\section*{Photovoltage offset of photoemission barrier heights}

A gold island on p-type silicon, not wired to ground, charges negatively under X-rays. The light creates electron-hole pairs in the silicon, and the field of the depletion layer drives the electrons to the metal and the holes into the substrate. The island settles at a potential $-V_{\mathrm{ph}}$ relative to the substrate. A barrier height obtained from a silicon core level, with the substrate Fermi level as zero of energy, is then too small by $V_{\mathrm{ph}}$. For a barrier that does not depend on bias,
\begin{equation}
V_{\mathrm{ph}}=\frac{kT}{q}\ln\left(1+\frac{J_{\mathrm{ph}}}{J_0}\right),\qquad
J_0=A^*T^2e^{-q\phi_B/kT}.
\label{result}
\end{equation}
Two derivations follow, then their assumptions, the extension to an ideality factor $n>1$, and a numerical example.

\subsection*{Conventions}

The elementary charge $q$ is positive. Barriers $\phi$ are in volts, and $q\phi$ is the corresponding energy. All level energies $E$ are electron energies. The superscripts $m$, $s$ and $i$ denote the metal island, the substrate bulk and the silicon at the interface. The hole barrier of the contact is
\begin{equation}
q\phi_B=E_F^m-E_V^i .
\label{barrier}
\end{equation}
The forward voltage $V$ is positive when the island is negative. Negative charge raises electron energies, so
\begin{equation}
E_F^m=E_F^s+qV .
\label{split}
\end{equation}
The photocurrent density $J_{\mathrm{ph}}$ is the rate at which light delivers negative charge to the island, per unit metal area, after subtraction of the photoelectrons that leave the island for the vacuum. It is taken as independent of $V$.

The effective Richardson constant for an isotropic hole mass $m$ is
\begin{equation}
A^*=\frac{4\pi q m k^2}{h^3}.
\label{richardson}
\end{equation}

\subsection*{Derivation 1: hole trajectories and current balance}

\textbf{Step 1: the hill seen from the bulk.} Let $q\zeta=E_F^s-E_V^s$ be the distance from the bulk valence-band edge to the Fermi level. A hole travelling to the metal must climb the band bending
\begin{equation}
q\psi=E_V^s-E_V^i=q(\phi_B-\zeta-V),
\label{hill}
\end{equation}
where (\ref{barrier}) and (\ref{split}) were used. Forward voltage lowers this hill.

\textbf{Step 2: the holes that get over it.} The bulk holes have density $p$ and a Maxwell distribution of the velocity $v$ towards the metal. A hole reaches the interface if $mv^2/2>q\psi$. The current density of these holes is
\begin{equation}
J_{s\to m}=qp\int_{\sqrt{2q\psi/m}}^{\infty}
v\sqrt{\frac{m}{2\pi kT}}\,e^{-mv^2/2kT}\,dv
=qp\sqrt{\frac{kT}{2\pi m}}\,e^{-q\psi/kT}.
\label{maxwell}
\end{equation}
For a nondegenerate band,
\begin{equation}
p=N_Ve^{-q\zeta/kT},\qquad
N_V=2\left(\frac{2\pi mkT}{h^2}\right)^{3/2}.
\label{density}
\end{equation}
The prefactors combine to
\begin{equation}
qN_V\sqrt{\frac{kT}{2\pi m}}=\frac{4\pi qm(kT)^2}{h^3}=A^*T^2 .
\end{equation}
In the exponent, $\zeta+\psi=\phi_B-V$. The doping therefore drops out:
\begin{equation}
J_{s\to m}=A^*T^2e^{-q(\phi_B-V)/kT}=J_0e^{qV/kT}.
\label{forward}
\end{equation}

\textbf{Step 3: the return flow.} A hole that passes from the metal into the silicon meets the barrier $q\phi_B$, which is measured from the metal's own Fermi level and does not contain $V$. The return flow is thus the same at every $V$. In the dark at $V=0$ the contact is in equilibrium, and the two flows cancel. Hence $J_{m\to s}=J_0$, and the net hole current into the island is
\begin{equation}
J=J_0\left(e^{qV/kT}-1\right).
\label{diode}
\end{equation}

\textbf{Step 4: no wire, no net current.} In the steady state the positive charge brought by holes cancels the negative charge brought by the photocurrent, so $J=J_{\mathrm{ph}}$. Solving (\ref{diode}) for $V$ gives $V_{\mathrm{ph}}$ in (\ref{result}).

\textbf{Step 5: what the core level reports.} Let $D=E_V-E_{\mathrm{core}}$, a constant of the silicon. The core-level binding energy at the interface, counted from the substrate Fermi level, is $B=E_F^s-E_{\mathrm{core}}^i$. The barrier calculated from it is
\begin{equation}
q\phi_{\mathrm{app}}=B-D=E_F^s-E_V^i .
\label{reading}
\end{equation}
Equations (\ref{barrier}) and (\ref{split}) turn this into
\begin{equation}
\phi_{\mathrm{app}}=\phi_B-V_{\mathrm{ph}} .
\label{offset}
\end{equation}
The interface levels of the silicon have moved up with the island, while the reference has stayed with the substrate.

\subsection*{Derivation 2: counting quantum channels and charging the island}

This route uses neither the velocity distribution nor the shape of the band bending. It works with the occupation of states at the interface and follows the island's charge in time.

\textbf{Step 1: channels.} Let $\varepsilon=E_V^i-E\ge0$ be the energy of a hole above the top of its barrier. Its wavevector parallel to the interface has a magnitude of at most $\sqrt{2m\varepsilon}/\hbar$. The number of such transverse channels per unit area and per spin is the area of this disc divided by $(2\pi)^2$:
\begin{equation}
M(\varepsilon)=\frac{1}{(2\pi)^2}\,\pi\,\frac{2m\varepsilon}{\hbar^2}
=\frac{2\pi m\varepsilon}{h^2}.
\label{modes}
\end{equation}

\textbf{Step 2: current.} In each channel the group velocity cancels against the one-dimensional density of states. A filled channel therefore carries a current $q/h$ per unit energy. Holes from the substrate are distributed according to $E_F^s$, and those from the metal according to $E_F^m$. With two spins and full transmission above the barrier,
\begin{equation}
J=\frac{2q}{h}\int_0^\infty M(\varepsilon)
\left[\frac{1}{e^{(\varepsilon+\Delta_s)/kT}+1}
-\frac{1}{e^{(\varepsilon+\Delta_m)/kT}+1}\right]d\varepsilon ,
\label{landauer}
\end{equation}
where $\Delta_s=E_F^s-E_V^i$ and $\Delta_m=E_F^m-E_V^i=q\phi_B$.

Each of the two integrals is $(kT)^2$ times a series in $y=e^{-\Delta/kT}$, apart from the common constants:
\begin{equation}
\int_0^\infty\frac{x\,dx}{e^{x}/y+1}
=y-\frac{y^2}{4}+\frac{y^3}{9}-\cdots
\label{series}
\end{equation}
The terms alternate and decrease, so replacing the series by $y$ makes a relative error below $y/4$. For $y\ll1$ the current becomes
\begin{equation}
J=A^*T^2\left(e^{-\Delta_s/kT}-e^{-\Delta_m/kT}\right).
\label{twolevels}
\end{equation}

\textbf{Step 3: charging.} The light is switched on at $t=0$ with the island uncharged. Let $C$ be the capacitance per unit area between island and substrate, taken as constant. Since $\Delta_s=\Delta_m-qV$,
\begin{equation}
C\frac{dV}{dt}=J_{\mathrm{ph}}-J_0\left(e^{qV/kT}-1\right).
\label{charging}
\end{equation}
The substitution $w=e^{-qV/kT}$ makes this equation linear. With $j=J_{\mathrm{ph}}/J_0$ and $\tau=CkT/(qJ_0)$,
\begin{equation}
\tau\frac{dw}{dt}=1-(1+j)w,\qquad w(0)=1,
\end{equation}
and the solution is
\begin{equation}
w(t)=\frac{1+j\,e^{-(1+j)t/\tau}}{1+j}.
\label{solution}
\end{equation}
As $t\to\infty$, $w\to1/(1+j)$ and $V\to(kT/q)\ln(1+j)$. This is (\ref{result}) again. The capacitance sets the time scale and is absent from the final voltage.

\textbf{Step 4: the measured quantity.} A core level referred to the substrate gives the position of $E_V^i$ below $E_F^s$, which is $\Delta_s$. Setting $J=J_{\mathrm{ph}}$ in (\ref{twolevels}) yields the reading directly:
\begin{equation}
\phi_{\mathrm{app}}=\frac{\Delta_s}{q}
=\frac{kT}{q}\ln\frac{A^*T^2}{J_0+J_{\mathrm{ph}}} .
\label{direct}
\end{equation}
Subtracting this from $\phi_B=(kT/q)\ln(A^*T^2/J_0)$ gives $V_{\mathrm{ph}}$, in agreement with (\ref{offset}).

\subsection*{What each route assumes}

\textbf{Both routes} assume the following.
\begin{itemize}
\item The barrier is uniform under the island and independent of $V$.
\item Holes cross by emission over the barrier, without tunnelling, and each hole that arrives above it is transmitted. Recombination in the depletion layer and leakage around the island are left out.
\item The substrate is grounded through an ohmic contact and has no voltage drop of its own. Its majority-hole population keeps the Fermi level $E_F^s$ up to the interface.
\item The silicon core-level component comes from under the metal, from a depth over which the band bending changes little. The final state of photoemission adds no shift.
\end{itemize}

\textbf{Derivation 1} also assumes a nondegenerate bulk with Maxwellian holes, a depletion layer crossed without collisions, and a remaining hill, $\psi\ge0$. It obtains the return flow from equilibrium in the dark.

\textbf{Derivation 2} also assumes that the interface is the narrowest point for the channels, which again requires $\psi\ge0$, and that $e^{-\Delta_s/kT}\ll1$. It calculates the return flow from the metal's occupation. The constant $C$ serves the time dependence (\ref{solution}). If $C$ is positive and varies with $V$, the right-hand side of (\ref{charging}) is still positive below $V_{\mathrm{ph}}$ and negative above it, so the end point is the same.

\subsection*{A barrier that depends on bias}

An ideality factor $n>1$ can be described by a barrier that grows linearly with forward voltage,
\begin{equation}
\phi_B(V)=\phi_0+\left(1-\frac1n\right)V .
\label{ideality}
\end{equation}
Let $J_0$ now contain the zero-bias barrier $\phi_0$, and let $u=qV_{\mathrm{ph}}/kT$. Inserting (\ref{ideality}) into (\ref{twolevels}) gives the steady-state condition
\begin{equation}
\frac{J_{\mathrm{ph}}}{J_0}=e^{u/n}-e^{-(1-1/n)u}.
\label{implicit}
\end{equation}
The last exponential lies between 0 and 1 for $u>0$. Therefore
\begin{equation}
\frac{nkT}{q}\ln\frac{J_{\mathrm{ph}}}{J_0}<V_{\mathrm{ph}}
<\frac{nkT}{q}\ln\left(1+\frac{J_{\mathrm{ph}}}{J_0}\right).
\label{bounds}
\end{equation}
The familiar expression with the prefactor $n$ is an upper bound, and the two bounds merge as $J_{\mathrm{ph}}/J_0$ grows. The reading is $\phi_B(V_{\mathrm{ph}})-V_{\mathrm{ph}}=\phi_0-V_{\mathrm{ph}}/n$. It is too small by $V_{\mathrm{ph}}$ against the barrier present during exposure, and by $V_{\mathrm{ph}}/n$ against the zero-bias barrier.

\subsection*{Numerical example}

Take a model of gold islands on p-type silicon at 150 K. The assumed parameters are a barrier $\phi_B=0.35$ V, a hole mass of 0.3 free-electron masses, and $\zeta=0.1$ V. The X-ray source is assumed to drive a net charging current of 0.02 A/m$^2$, averaged over the wafer area, into islands that cover an assumed fraction 0.2 of the surface.

\textbf{Current per metal area.} All of this current enters through the islands, so
\begin{equation}
J_{\mathrm{ph}}=\frac{0.02}{0.2}\ \mathrm{A/m^2}=0.100\ \mathrm{A/m^2}.
\end{equation}

\textbf{Dark current scale.} Equation (\ref{richardson}) gives $A^*=36.1$ A/(cm$^2$\,K$^2$), and hence $J_0=0.0141$ A/m$^2$.

\textbf{Offset.} Equation (\ref{result}) gives $V_{\mathrm{ph}}=0.0270$ V. The core level reports 0.3230 V in place of 0.35 V.

With an assumed ideality factor $n=1.1$ and the same value for $\phi_0$, the numerical solution of (\ref{implicit}) is $V_{\mathrm{ph}}=0.0294$ V. It lies between the bounds 0.0278 V and 0.0297 V of (\ref{bounds}).

The next table varies the temperature and keeps the other parameters of the model, with $n=1$. Its last column is the ceiling
\begin{equation}
\phi_{\mathrm{max}}=\frac{kT}{q}\ln\frac{A^*T^2}{J_{\mathrm{ph}}},
\label{ceiling}
\end{equation}
which follows from (\ref{direct}) because $J_0>0$. Within the model no barrier, however high, gives a reading above it.

\begin{center}
\begin{tabular}{cccc}
$T$ (K) & $V_{\mathrm{ph}}$ (V) & $\phi_{\mathrm{app}}$ (V) & $\phi_{\mathrm{max}}$ (V)\\
\hline
125 & 0.0834 & 0.2666 & 0.2666\\
150 & 0.0270 & 0.3230 & 0.3247\\
175 & 0.0016 & 0.3484 & 0.3835
\end{tabular}
\end{center}

The offset grows on cooling across these three temperatures. In each row $V_{\mathrm{ph}}$ stays below $\phi_B-\zeta$, so the hill required by both derivations remains.

The apparent barrier $\phi_{\mathrm{app}}$ is plotted against the true barrier $\phi_B$ at the three temperatures of the table, with $J_{\mathrm{ph}}=0.100$ A/m$^2$, a hole mass of 0.3 free-electron masses and $n=1$ held fixed. Each curve follows the line without offset at low barriers and levels off at its ceiling $\phi_{\mathrm{max}}$, which is lower at lower temperature.

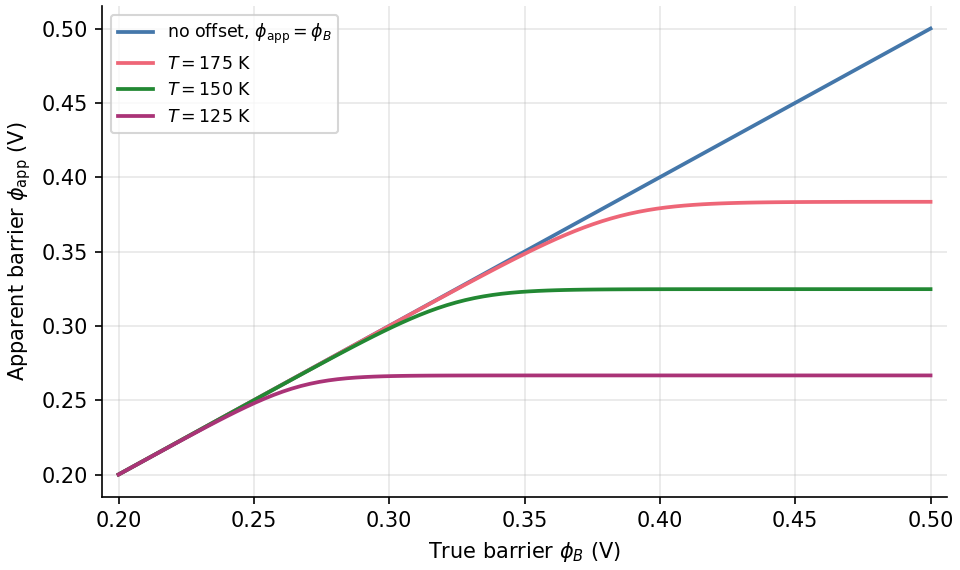

\subsection*{Correcting a reading}

\textbf{From the island's Fermi edge.} By (\ref{split}), the Fermi edge of the gold lies $qV_{\mathrm{ph}}$ above that of the substrate. Referring the silicon core level to the gold edge replaces $E_F^s$ by $E_F^m$ in (\ref{reading}), and the result is $\phi_B$ itself. This correction needs neither $J_{\mathrm{ph}}$ nor $A^*$.

\textbf{From the photocurrent.} If $J_{\mathrm{ph}}$ and $A^*$ are known and $n=1$, inversion of (\ref{direct}) gives
\begin{equation}
\phi_B=-\frac{kT}{q}\ln\left(e^{-q\phi_{\mathrm{app}}/kT}
-\frac{J_{\mathrm{ph}}}{A^*T^2}\right).
\label{inverse}
\end{equation}
The sensitivity of the reading to the barrier is
\begin{equation}
\frac{d\phi_{\mathrm{app}}}{d\phi_B}=\frac{J_0}{J_0+J_{\mathrm{ph}}} .
\label{sensitivity}
\end{equation}
In the example at 150 K it equals 0.124. A small error in the reading therefore enters the corrected barrier multiplied by 8.09.

\textbf{On n-type silicon} the signs of the charges are reversed. The island becomes positive, $E_F^m=E_F^s-qV_{\mathrm{ph}}$, and the electron barrier is $E_C^i-E_F^m$, where $E_C^i$ is the conduction-band edge at the interface. The core level referred to the substrate gives $E_C^i-E_F^s$, which is again smaller than the barrier by $qV_{\mathrm{ph}}$.